# Elastic-recoil bursts from a power-law neutron spectrum

A **burst** is defined here as an elastic collision in which a neutron gives a nucleus a kinetic energy $T$ above a threshold $E_c$. The **burst rate** is the number of such collisions per unit volume and unit time. Four premises apply unless a problem replaces one of them.

1. Collisions are elastic and nonrelativistic, and the nucleus is free and at rest beforehand. The neutron has mass $m$, the nucleus has mass $M$, and $A=M/m$.
2. The elastic cross section $\sigma$ is independent of neutron energy, and the scattering is isotropic in the centre-of-mass frame.
3. The target nuclei are of one species, with uniform number density $N$. The target is thin: the flux everywhere in it equals the incident flux, and second collisions are not counted.
4. The differential flux $\phi(E)$ is summed over all directions. Thus $\phi(E)\,dE$ is the number density times the speed of the neutrons with laboratory kinetic energy between $E$ and $E+dE$. The integral flux is $\Phi(>E)=\int_E^\infty\phi(E')\,dE'$.

## Problem 1. The energy of one recoil

A neutron of energy $E$ is deflected through the angle $\theta$ in the centre-of-mass frame. Find the laboratory recoil energy $T$, its maximum, and the lowest neutron energy that can cause a burst. Evaluate the maximum energy fraction for oxygen and silicon, with masses of 16 amu and 28 amu.

### Solution

Let the neutron arrive with velocity $\mathbf v$, so that $E=\tfrac12mv^2$. The centre of mass moves with the velocity

$$\mathbf V=\frac{m\mathbf v}{m+M}=\frac{\mathbf v}{1+A}.$$

In the centre-of-mass frame the nucleus arrives with velocity $-\mathbf V$. The two momenta in this frame are equal and opposite, and the kinetic energy is conserved, so each particle keeps its speed. If the neutron leaves along the unit vector $\mathbf n$, the nucleus leaves with velocity $-V\mathbf n$.

Adding $\mathbf V$ returns us to the laboratory, where the nucleus has the velocity $\mathbf V-V\mathbf n$. The angle between $\mathbf V$ and $\mathbf n$ is $\theta$, so the square of this velocity is $V^2(2-2\cos\theta)$. The recoil energy is

$$T=\tfrac12Am\cdot\frac{2v^2(1-\cos\theta)}{(1+A)^2}=gE\,\frac{1-\cos\theta}{2},\qquad g=\frac{4A}{(1+A)^2}.\tag{1}$$

The maximum, $T=gE$, belongs to the head-on collision with $\theta=\pi$. Hence $g$ is the maximum fraction of the neutron energy that the nucleus can take. The identity

$$1-g=\left(\frac{A-1}{A+1}\right)^2$$

shows that $g=1$ for equal masses and that $g$ falls as $A$ rises above 1.

A burst requires $gE>E_c$. The neutron energy must therefore exceed

$$E_0=\frac{E_c}{g}.\tag{2}$$

For oxygen, $A$ = 15.86 and $g$ = 0.223. For silicon, $A$ = 27.76 and $g$ = 0.134. An oxygen burst thus needs a neutron with at least 4.48 times the threshold energy, and a silicon burst needs one with at least 7.45 times that energy.

## Problem 2. The chance that a collision is a burst

Find the distribution of $T$ for neutrons of one energy $E$, and the probability $P(E)$ that a collision gives $T>E_c$.

### Solution

Write $\mu=\cos\theta$. Isotropic scattering assigns the probability $d\Omega/4\pi$ to the solid angle $d\Omega$. The ring between $\mu$ and $\mu+d\mu$ has the solid angle $2\pi\,d\mu$, so $\mu$ has the constant probability density $1/2$ between $-1$ and $1$.

Introduce the recoil energy as a fraction of its maximum:

$$x=\frac{T}{gE}=\frac{1-\mu}{2}.$$

Since $|d\mu/dx|=2$, the probability density of $x$ is $p(x)=1$ between 0 and 1. The recoil energies are therefore spread uniformly from 0 to $gE$, with the mean $gE/2$.

A burst corresponds to $x>E_c/(gE)=E_0/E$. Its probability is the length of that part of the unit interval:

$$P(E)=\begin{cases}0, & E\le E_0,\\[2pt] 1-\dfrac{E_0}{E}, & E>E_0.\end{cases}\tag{3}$$

The probability starts from zero at $E_0$, reaches $1/2$ at $2E_0$, and tends to 1 at high energy.

## Problem 3. The burst rate for a power law

Let $\phi(E)=KE^{-s}$ for all $E\ge E_0$, with constant $K$ and $s>1$. Find the burst rate $R_\infty$, where the subscript marks a spectrum without an upper end. Express it through the integral flux, and find the energy spectrum of the recoils.

### Solution

By the definition of the cross section, neutrons in the interval $dE$ make $N\sigma\phi(E)\,dE$ collisions per unit volume and time. The fraction $P(E)$ of these are bursts. For any spectrum, equation (3) then gives the rate

$$R=N\sigma\int_{E_0}^{\infty}\phi(E)\left(1-\frac{E_0}{E}\right)dE.\tag{4}$$

Insert the power law and substitute $y=E_0/E$, for which $dE=-E_0\,dy/y^2$. The limits $E_0$ and $\infty$ become $y=1$ and $y=0$, and reversing them absorbs the minus sign:

$$R_\infty=N\sigma KE_0^{\,1-s}\int_0^1\left(y^{s-2}-y^{s-1}\right)dy.\tag{5}$$

The first term is integrable at $y=0$ because $s>1$. The integral equals

$$\frac{1}{s-1}-\frac1s=\frac{1}{s(s-1)}.$$

With $E_0=E_c/g$, the burst rate under premises 1 to 4 is

$$\boxed{R_\infty=\frac{N\sigma K}{s(s-1)}\left(\frac{E_c}{g}\right)^{1-s}}\tag{6}$$

The flux below $E_0$ does not enter equation (4), so its form has no effect on this result.

**Form with the integral flux.** The power law has $\Phi(>E)=KE^{1-s}/(s-1)$. Equation (6) is therefore the same as

$$R_\infty=\frac{N\sigma\,\Phi(>E_0)}{s}.\tag{7}$$

The product $N\sigma\Phi(>E_0)$ is the collision rate of the neutrons that have enough energy to cause a burst. Of those collisions, the fraction $1/s$ are bursts.

**Form with a reference energy.** The unit of $K$ depends on $s$. If the spectrum is specified by its value $\phi_1$ at a reference energy $E_1$, then $K=\phi_1E_1^{\,s}$, and the power acts on a pure number:

$$R_\infty=\frac{N\sigma\,\phi_1E_1}{s(s-1)}\left(\frac{E_0}{E_1}\right)^{1-s}.\tag{8}$$

Here $N\sigma$ is an inverse length and $\phi_1E_1$ is a number per area and time, so $R_\infty$ is a number per volume and time.

**Recoil spectrum.** The rate $R_\infty$ counts all recoils above $E_c$. Equation (6) also holds with any higher threshold $T$ in place of $E_c$, since the power law covers all neutron energies above $T/g$. For $T\ge E_c$, the rate per unit recoil energy is minus the derivative with respect to this threshold:

$$r(T)=\frac{N\sigma K\,g^{s-1}}{s}\,T^{-s}.$$

For $T\ge E_c$ the recoils thus follow a power law with the same exponent as the neutrons.

Two scaling rules follow from equation (6), provided that the power law covers each value of $E_0$ involved. Halving the threshold multiplies the rate by $2^{s-1}$. At equal $N$, $\sigma$ and $E_c$, the rates of two species are in the ratio of their values of $g^{s-1}$. For $s=3/2$ this makes the silicon rate 0.776 times the oxygen rate.

## Problem 4. The origin of the factor 1/s

Replace isotropic scattering by an arbitrary density $p(x)$ that is independent of $E$, and derive the rate by summing over neutron energies first. Then evaluate it for the angular density $(1+a\mu)/2$, where $-1\le a\le1$ and positive $a$ favours forward scattering of the neutron.

### Solution

Fix the fraction $x$. A collision with this $x$ is a burst if $xgE>E_c$, that is, if $E>E_0/x$. The flux of neutrons that meet this condition is

$$\Phi(>E_0/x)=x^{s-1}\,\Phi(>E_0).$$

Averaging over $x$ gives

$$R=N\sigma\,\Phi(>E_0)\int_0^1p(x)\,x^{s-1}\,dx.\tag{9}$$

For $p(x)=1$ the integral is $1/s$, which reproduces equation (7) by the opposite order of integration. The two factors in the denominator of equation (6) thus have separate origins: $s-1$ comes from integrating the spectrum, and $s$ comes from averaging over the scattering angle.

For the density $(1+a\mu)/2$, the relation $\mu=1-2x$ gives $p(x)=1+a(1-2x)$. The integral in equation (9) becomes

$$\frac{1+a}{s}-\frac{2a}{s+1}=\frac1s\left(1-a\,\frac{s-1}{s+1}\right).$$

The rate is therefore

$$R=R_\infty\left(1-a\,\frac{s-1}{s+1}\right).$$

Forward scattering lowers the rate, because small deflections give small recoil energies. For $s=3/2$ the factor runs from $6/5$ at $a=-1$ to $4/5$ at $a=1$. The integral in equation (9) does not contain $E_c$, so any angular distribution that is independent of energy preserves the dependence $E_c^{1-s}$. The remaining problems return to isotropic scattering.

## Problem 5. A spectrum with an upper end

Let the power law hold from $E_0$ up to an energy $E_{\max}>E_0$, with zero flux above it. Find the burst rate. For the spectrum without an upper end, also find the neutron energy below which half of the bursts originate.

### Solution

Define $u=E_0/E_{\max}$. The substitution of Problem 3 still applies, but the lower limit in equation (5) is now $y=u$:

$$\int_u^1\left(y^{s-2}-y^{s-1}\right)dy=\frac{1-u^{s-1}}{s-1}-\frac{1-u^s}{s}.$$

Multiplying by $s(s-1)$ gives the ratio to the rate without an upper end:

$$R=R_\infty f(u),\qquad f(u)=1-s\,u^{s-1}+(s-1)\,u^s.\tag{10}$$

The derivative is $f'(u)=-s(s-1)u^{s-2}(1-u)$, which is negative between 0 and 1. The factor therefore falls steadily from $f(0)=1$ to $f(1)=0$. For $E_{\max}\le E_0$ there are no bursts.

Equation (10) also shows which neutrons produce $R_\infty$. The share that comes from neutrons above $E_{\max}$ is

$$1-f(u)=s\,u^{s-1}-(s-1)\,u^s<s\,u^{s-1}.$$

The integrand of equation (4) is nonnegative. If the flux above $E_{\max}$ lies anywhere between zero and the continued power law, the rate thus lies between $fR_\infty$ and $R_\infty$.

The median neutron energy is $E_0/u$ at the root of $f(u)=1/2$. For $s=2$ the factor is $f=(1-u)^2$, and the median is $(2+\sqrt2)E_0$. For three exponents, the table gives the median and the share $1-f(u)$ at $1/u$ = 10.

| $s$ | Median neutron energy divided by $E_0$ | Share of $R_\infty$ from above 10 $E_0$ |
|---|---|---|
| 3/2 | 8.29 | 0.459 |
| 2 | 3.41 | 0.190 |
| 3 | 2 | 0.0280 |

The steeper the spectrum, the closer to $E_0$ are the neutrons that cause the bursts.

## Problem 6. From a recoil to charge in a layer

Consider a laterally unbounded layer of thickness $t$ in an isotropic neutron flux. Assume that a recoil travels in a straight line and loses a constant energy $S$ per unit length until it stops. Assume also that a deposited energy $E_d$ generates the charge $qE_d/w$ of each sign. Here $q$ is the elementary charge, and $w$ is the total deposited energy per electron–hole pair.

Count the recoils that start inside the layer. At what rate per unit area do they generate more than a charge $Q_c$ within it?

### Solution

The charge exceeds $Q_c$ when the deposited energy exceeds

$$E_c=\frac{wQ_c}{q}.\tag{11}$$

Let $d$ be the distance from the starting point to the surface of the layer, measured along the direction of the recoil. The energy deposited in the layer is the smaller of $T$ and $Sd$. It exceeds $E_c$ when two conditions are both met:

$$T>E_c\qquad\text{and}\qquad d>\ell=\frac{E_c}{S}.$$

The first condition defines a burst and occurs at the rate $R$ per unit volume. The second is geometric. An isotropic flux singles out no direction, so the recoil directions are isotropic at every $T$. By premise 3 the starting points are uniform. The two conditions are therefore independent, and the probability $G$ of the second multiplies the rate of the first.

Let $\xi$ be the absolute value of the cosine of the angle between the recoil direction and the layer normal. It is uniform between 0 and 1. Let $z$ be the perpendicular distance to the face toward which the recoil moves. It is uniform between 0 and $t$.

Since $d=z/\xi$, the second condition reads $z>\ell\xi$. At fixed $\xi$ its probability is $1-\ell\xi/t$ where this is positive, and zero elsewhere. For $\ell\le t$ we integrate over $\xi$ from 0 to 1, and for $\ell>t$ from 0 to $t/\ell$:

$$G=\begin{cases}1-\dfrac{\ell}{2t}, & \ell\le t,\\[8pt] \dfrac{t}{2\ell}, & \ell>t.\end{cases}\tag{12}$$

The two branches meet at $G=1/2$. Call a burst that meets the second condition a **charge event**. The rate of charge events per unit area is

$$\Gamma=R\,t\,G.\tag{13}$$

For $t\gg\ell$, the factor $G$ tends to 1, and $\Gamma$ tends to the burst rate per area, $Rt$. For $t<\ell$,

$$\Gamma=\frac{R\,S\,t^2}{2E_c}.\tag{14}$$

In such a thin layer the rate grows as the square of the thickness. With $R=R_\infty$ it falls with threshold as $E_c^{-s}$, one power faster than the burst rate.

## Problem 7. Oxygen recoils in field oxide and gate oxide

A model oxide lies in an isotropic model neutron flux. All parameters in the following table are assumed, and the results are those of this model.

| Assumed parameter | Value |
|---|---|
| Oxygen number density $N$ | 4.5 × 10²² cm⁻³ |
| Elastic cross section of oxygen $\sigma$ | 2 × 10⁻²⁴ cm² |
| Deposited energy per pair $w$ | 30 eV |
| Energy loss per length $S$ | 0.5 keV/nm |
| Spectral exponent $s$ | 1.5 |
| Flux $\phi_1$ at $E_1$ = 1 MeV | 0.003 cm⁻² s⁻¹ MeV⁻¹ |
| Lower end of the power law | 0.5 MeV |
| Upper end of the spectrum $E_{\max}$ | 50 MeV |

Take a field oxide of thickness 500 nm and a gate oxide of thickness 2 nm. Count the oxygen recoils that start within an area of 1 cm² of each layer. Express the rates in FIT, where 1 FIT means one event in 10⁹ hours.

(a) Find the burst rate per unit volume for $Q_c$ = 1 fC.

(b) Find the rates of bursts and of charge events in each layer.

(c) Repeat the calculation for $Q_c$ = 4 fC and account for the changes.

### Solution

**(a)** Equation (11) gives the recoil threshold $E_c$ = 187 keV. With $g$ = 0.223 for oxygen, equation (2) gives the neutron threshold $E_0$ = 0.839 MeV. This lies between the two ends of the power law, as Problem 5 requires.

The collision probability per unit path is $N\sigma$ = 0.0900 cm⁻¹. The power law continued to infinite energy has the integral flux $\Phi(>E_0)$ = 0.00655 cm⁻² s⁻¹. Equation (7), or equivalently equation (8), then gives

$R_\infty$ = 3.93 × 10⁻⁴ cm⁻³ s⁻¹.

The upper end of the spectrum corresponds to $u$ = 0.0168, for which equation (10) gives $f$ = 0.807. The oxygen burst rate of the model is

$R=fR_\infty$ = 3.17 × 10⁻⁴ cm⁻³ s⁻¹.

**(b)** Multiplying $R$ by the volume of each layer gives 5.71 × 10⁴ FIT of bursts in the field oxide and 228 FIT in the gate oxide. These rates are in the ratio of the thicknesses, 250.

To deposit $E_c$, a recoil needs the path $\ell$ = 374 nm. This is shorter than the thickness of the field oxide, so the first branch of equation (12) applies there and gives $G$ = 0.626. It is longer than the thickness of the gate oxide, where the second branch gives $G$ = 0.00267. In the gate oxide a recoil can cover this path inside the layer if its direction lies within the angle $\arcsin(t/\ell)$ = 0.306 degrees of the plane and its starting point satisfies $z>\ell\xi$.

By equation (13), charge events occur at 3.57 × 10⁴ FIT in the field oxide and at 0.610 FIT in the gate oxide. Their ratio, 5.86 × 10⁴, is the thickness ratio multiplied by the ratio 234 of the two geometric factors.

**(c)** At the higher threshold, $E_0$ still lies within the power law. The required path now exceeds both thicknesses, so the second branch of equation (12) applies to both layers.

| Quantity | $Q_c$ = 1 fC | $Q_c$ = 4 fC |
|---|---|---|
| $E_c$ (keV) | 187 | 749 |
| $E_0$ (MeV) | 0.839 | 3.36 |
| $R_\infty$ (cm⁻³ s⁻¹) | 3.93 × 10⁻⁴ | 1.96 × 10⁻⁴ |
| $f$ | 0.807 | 0.620 |
| $R$ (cm⁻³ s⁻¹) | 3.17 × 10⁻⁴ | 1.22 × 10⁻⁴ |
| $\ell$ (nm) | 374 | 1500 |
| Field oxide, bursts (FIT) | 5.71 × 10⁴ | 2.19 × 10⁴ |
| Field oxide, $G$ | 0.626 | 0.167 |
| Field oxide, charge events (FIT) | 3.57 × 10⁴ | 3660 |
| Gate oxide, bursts (FIT) | 228 | 87.7 |
| Gate oxide, $G$ | 0.00267 | 6.68 × 10⁻⁴ |
| Gate oxide, charge events (FIT) | 0.610 | 0.0586 |

The change in each rate is a product of factors derived above. The dependence $E_c^{1-s}$ of equation (6) contributes 0.500. The neutron threshold moves closer to the upper end of the spectrum, which contributes 0.769 through $f$. Together these multiply the burst rate in both layers by 0.384.

The longer required path contributes a further factor of 0.267 in the field oxide. In the gate oxide it contributes 0.250, the inverse ratio of the thresholds, as equation (14) requires. Raising the threshold from 1 fC to 4 fC therefore multiplies the model's rate of charge events from oxygen recoils by 0.103 in the field oxide and by 0.0961 in the gate oxide.

The layer thickness $t$ is varied in the figure, which shows the rates of bursts and of charge events in an area of 1 cm² for both thresholds, with the assumed parameters held fixed. The burst rate is proportional to $t$ throughout, whereas the rate of charge events grows as $t^2$ for $t<\ell$, equals half the burst rate at $t=\ell$, and approaches the burst rate for $t\gg\ell$. Raising $Q_c$ from 1 fC to 4 fC moves this crossover from 374 nm to 1500 nm, past the 500 nm thickness of the field oxide.

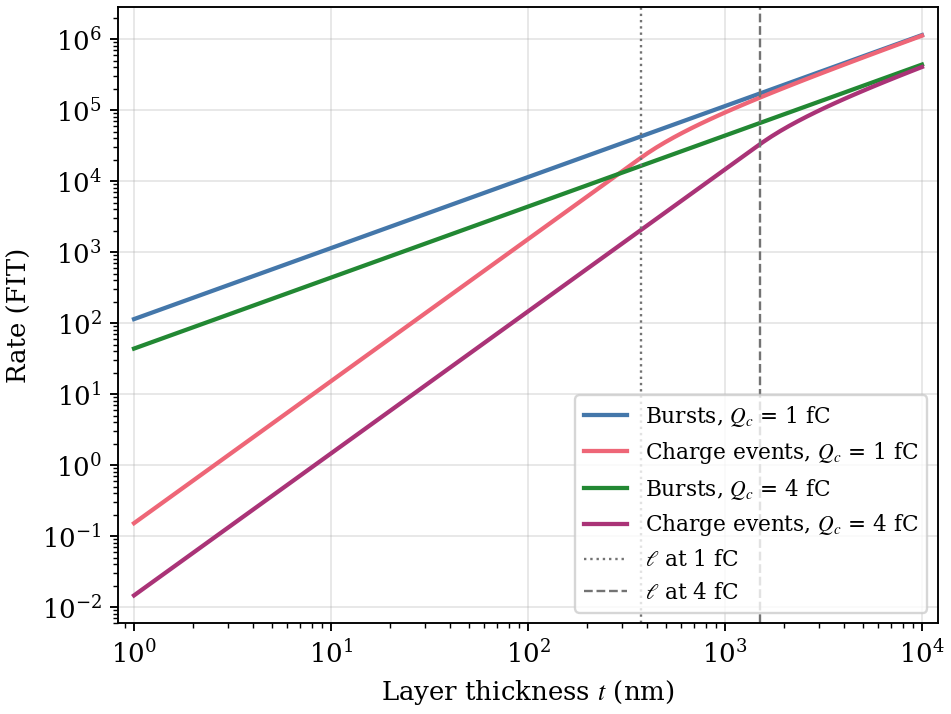

